# Four-pad zero-order overlay extraction

Two stacked gratings with the same period $P$ reflect an amount of light that depends on their relative lateral shift. Four pads with different built-in shifts are enough to extract the overlay error without knowing how strongly the reflectance responds to shift. At each **Predict** prompt, cover the lines below it and try the step yourself.

## 1. Premises and conventions

The lower grating consists of oxide lines and the upper grating of nitride lines, parallel to the lower ones. Let $x$ be the total shift of the upper grating relative to the lower one, measured across the lines, with $x=0$ when line centres are aligned. The premises are:

1. Both gratings are treated as infinite, and each is mirror-symmetric about its line centres. All other layers are planar, and all materials are linear and isotropic.
2. Light arrives at normal incidence and is TM-polarised: the magnetic field is parallel to the lines and the electric field points across them. The detector records the zero-order reflectance $R(x)$.
3. The four pads differ in their designed shift and in nothing else. They share one overlay error $e$, positive when the upper grating is displaced towards $+x$.
4. The reflectance contains a constant and a first harmonic:

$$R(x)=R_0+R_1\cos\frac{2\pi x}{P},\qquad R_1\neq 0 .$$

**Predict:** why does premise 4 contain a cosine but no sine?

Reflect the whole arrangement in a vertical plane through the centre of a lower line, parallel to the lines. The lower grating maps onto itself, while an upper grating at shift $x$ moves to $-x$. The incident beam keeps its direction, and its electric field changes sign. In a linear system this sign multiplies every field and leaves the reflected power unchanged. Therefore

$$R(-x)=R(x).$$

Moving the upper grating by one period also restores the structure, so $R(x+P)=R(x)$. An even function of period $P$ has a Fourier series of cosines, $\sum_n R_n\cos(2\pi n x/P)$. Premise 4 keeps the terms $n=0$ and $n=1$; Section 5 examines what happens when others are present.

## 2. The four pads and the first subtraction

Choose a designed offset $f$ with $0<f<P/4$. The total shifts are

| Pad | Total shift |
|---|---|
| A | $P/4+f+e$ |
| B | $-P/4+f+e$ |
| C | $P/4-f+e$ |
| D | $-P/4-f+e$ |

Form one difference from A and B, and another from C and D:

$$D(\pm)=R\!\left(\tfrac P4\pm f+e\right)-R\!\left(-\tfrac P4\pm f+e\right).$$

**Predict:** which of the unknowns $R_0$, $R_1$ and $e$ disappears from these differences?

Write $\theta=2\pi e/P$ and $a=2\pi f/P$. A shift of $P/4$ is a phase of $\pi/2$, so

$$R\!\left(\tfrac P4\pm f+e\right)=R_0+R_1\cos\!\left(\tfrac{\pi}{2}+\theta\pm a\right)=R_0-R_1\sin(\theta\pm a),$$

$$R\!\left(-\tfrac P4\pm f+e\right)=R_0+R_1\cos\!\left(-\tfrac{\pi}{2}+\theta\pm a\right)=R_0+R_1\sin(\theta\pm a).$$

Subtracting the second line from the first gives

$$D(\pm)=-2R_1\sin(\theta\pm a).$$

The constant $R_0$ has gone. The factor $R_1$ remains, so one difference by itself cannot separate a large overlay from a strong response.

## 3. Eliminating the response strength

**Predict:** the two differences share the factor $-2R_1$. Which combinations separate $\theta$ from $a$?

Use $\sin(\theta\pm a)=\sin\theta\cos a\pm\cos\theta\sin a$. Adding and subtracting the two differences gives

$$D(+)+D(-)=-4R_1\sin\theta\cos a,$$

$$D(+)-D(-)=-4R_1\cos\theta\sin a .$$

Suppose that $\cos\theta\neq0$. Since $0<a<\pi/2$, both $\sin a$ and $\cos a$ are positive, and the second expression is nonzero. Dividing the first by the second cancels $R_1$, including its sign:

$$\frac{D(+)+D(-)}{D(+)-D(-)}=\frac{\tan\theta}{\tan a}.$$

Multiplying by $\tan a$ and restoring the lengths gives the extraction formula

$$\boxed{\tan\frac{2\pi e}{P}=\tan\frac{2\pi f}{P}\;\frac{D(+)+D(-)}{D(+)-D(-)}}$$

The same cancellation removes a detector's linear scale. If each signal is $S=gR+b$, with the same $g\neq0$ and $b$ for all pads, then $b$ cancels in each difference and $g$ cancels in the ratio.

## 4. From the tangent to the overlay

**Predict:** does the boxed formula determine $e$ uniquely?

The tangent repeats when its argument grows by $\pi$, which corresponds to a change of $P/2$ in $e$. The formula therefore fixes $e$ up to multiples of $P/2$. If it is known beforehand that $|e|<P/4$, then $|\theta|<\pi/2$, and the principal arctangent selects the right value:

$$e=\frac{P}{2\pi}\arctan\!\left[\tan\frac{2\pi f}{P}\;\frac{D(+)+D(-)}{D(+)-D(-)}\right].$$

If the sign of $R_1$ is known as well, the range can be widened. The expression $D(+)-D(-)=-4R_1\cos\theta\sin a$ then reveals the sign of $\cos\theta$, which distinguishes $e$ from $e\pm P/2$. This identifies $e$ within $|e|<P/2$, apart from the points $|e|=P/4$, where the denominator vanishes.

## 5. What other harmonics do

**Predict:** add a term $R_2\cos(4\pi x/P)$ to the reflectance. Does it disturb the result?

For a general harmonic $n$, put $\varphi=\theta\pm a$. Its contribution to a difference is

$$R_n\left[\cos n\!\left(\varphi+\tfrac{\pi}{2}\right)-\cos n\!\left(\varphi-\tfrac{\pi}{2}\right)\right]=-2R_n\sin(n\varphi)\sin\frac{n\pi}{2}.$$

For even $n$, $\sin(n\pi/2)=0$. The second harmonic and all other even harmonics therefore drop out, and the boxed formula remains valid when they are present.

The third harmonic survives, because $\sin(3\pi/2)=-1$. Let $\rho=R_3/R_1$ with $|\rho|<1/3$, and let all higher odd harmonics be absent. Then

$$D(\pm)=-2R_1\,G(\theta\pm a),\qquad G(\varphi)=\sin\varphi-\rho\sin3\varphi .$$

**Predict:** for small overlay, does the formula acquire an offset or a scale error?

The function $G$ is odd and its derivative $G'$ is even. To first order in $\theta$,

$$G(\theta+a)=G(a)+\theta G'(a),\qquad G(\theta-a)=-G(a)+\theta G'(a).$$

The sum is $2\theta G'(a)$ and the difference is $2G(a)$. Let $\hat\theta$ be the angle returned by the extraction formula. To the same order, $\tan\hat\theta=\hat\theta$, so

$$\frac{\hat\theta}{\theta}=\tan a\,\frac{G'(a)}{G(a)}=\frac{1-3\rho\cos3a/\cos a}{1-\rho\sin3a/\sin a}.$$

Insert $\cos3a/\cos a=1-4\sin^2a$ and $\sin3a/\sin a=3-4\sin^2a$. The numerator exceeds the denominator by $8\rho\sin^2a$, and hence

$$\frac{\hat\theta}{\theta}=1+\frac{8\rho\sin^2a}{1-\rho\,(3-4\sin^2a)} .$$

The denominator is positive: $3-4\sin^2a$ lies between $-1$ and $3$, and $|\rho|<1/3$. The third harmonic thus produces a scale error with the sign of $\rho$, and zero overlay is still reported as zero. The scale error tends to zero as $f\to0$. In that limit $D(+)-D(-)$ also tends to zero, so the denominator of the extraction formula loses its signal.

## 6. Numerical illustration

Consider a model nitride-on-oxide grating pair with period 600 nm and designed offset 20 nm. It is measured in air at normal incidence with TM-polarised light of wavelength 700 nm. The grating equation in air is $\sin\vartheta_m=m\lambda/P$. Since $\lambda>P$, it has no real angle for $m\neq0$, and the zero order is the sole propagating reflected order.

The overlay is known beforehand to satisfy $|e|<P/4$, that is, to be below 150 nm in magnitude. The reflectances are made-up readings for this exercise, and the model of premise 4 is applied to them:

| Pad | Designed shift | Reflectance |
|---|---|---|
| A | $P/4+f$ | 0.2871 |
| B | $-P/4+f$ | 0.3129 |
| C | $P/4-f$ | 0.3078 |
| D | $-P/4-f$ | 0.2922 |

**Predict:** before computing $e$, how can the readings be tested against the model?

The expressions in Section 2 give $R_A+R_B=2R_0$ and $R_C+R_D=2R_0$. The two sums must agree. They are 0.600 and 0.600, so the readings pass.

The differences are

- $D(+)=R_A-R_B$ = −0.0258
- $D(-)=R_C-R_D$ = 0.0156

Their sum is −0.0102, their difference $D(+)-D(-)$ is −0.0414, and the ratio of the two is 0.246. With $\tan(2\pi f/P)$ = 0.213, the extraction formula gives

$\tan(2\pi e/P)$ = 0.0524, and therefore **$e$ = 5.00 nm**.

The positive sign means that the nitride grating is displaced towards $+x$.

**Predict:** if both tangents were replaced by their arguments, would the estimate be too small or too large?

The replacement gives $e_{\rm lin}=f\,[D(+)+D(-)]/[D(+)-D(-)]$ = 4.93 nm. This is smaller than the full result. The reason is that $\tan z/z$ increases on $0<z<\pi/2$: for $0<e<f$ it follows that $\tan\theta/\tan a<\theta/a$.

Finally, recover the quantities that the extraction did not need. The average of the four readings gives $R_0$ = 0.300, and $R_1=-[D(+)-D(-)]/(4\cos\theta\sin a)$ gives $R_1$ = 0.0498. Putting $R_0$, $R_1$ and $e$ back into premise 4 reproduces all four readings.

The plot below shows this model reflectance over one period, with $P$ = 600 nm, $R_0$ = 0.300 and $R_1$ = 0.0498, and the four readings at their total shifts for $f$ = 20 nm and $e$ = 5.00 nm. Pads A and B lie farther from the level $R_0$ than pads C and D; with zero overlay, all four would be equally far from it.

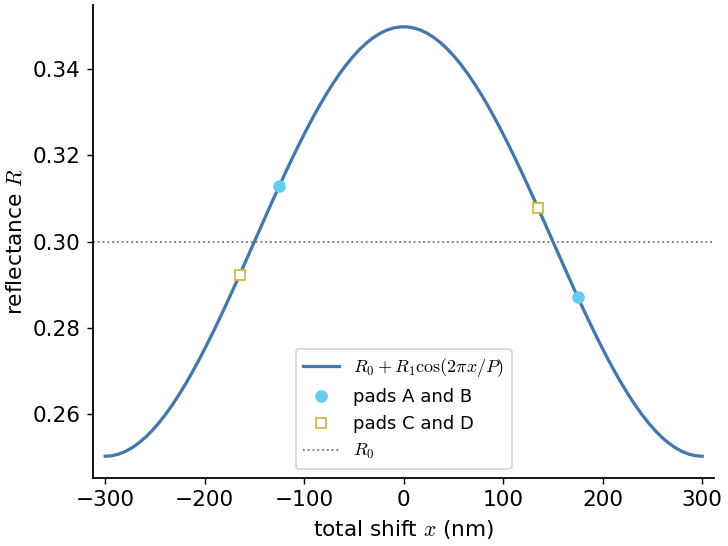

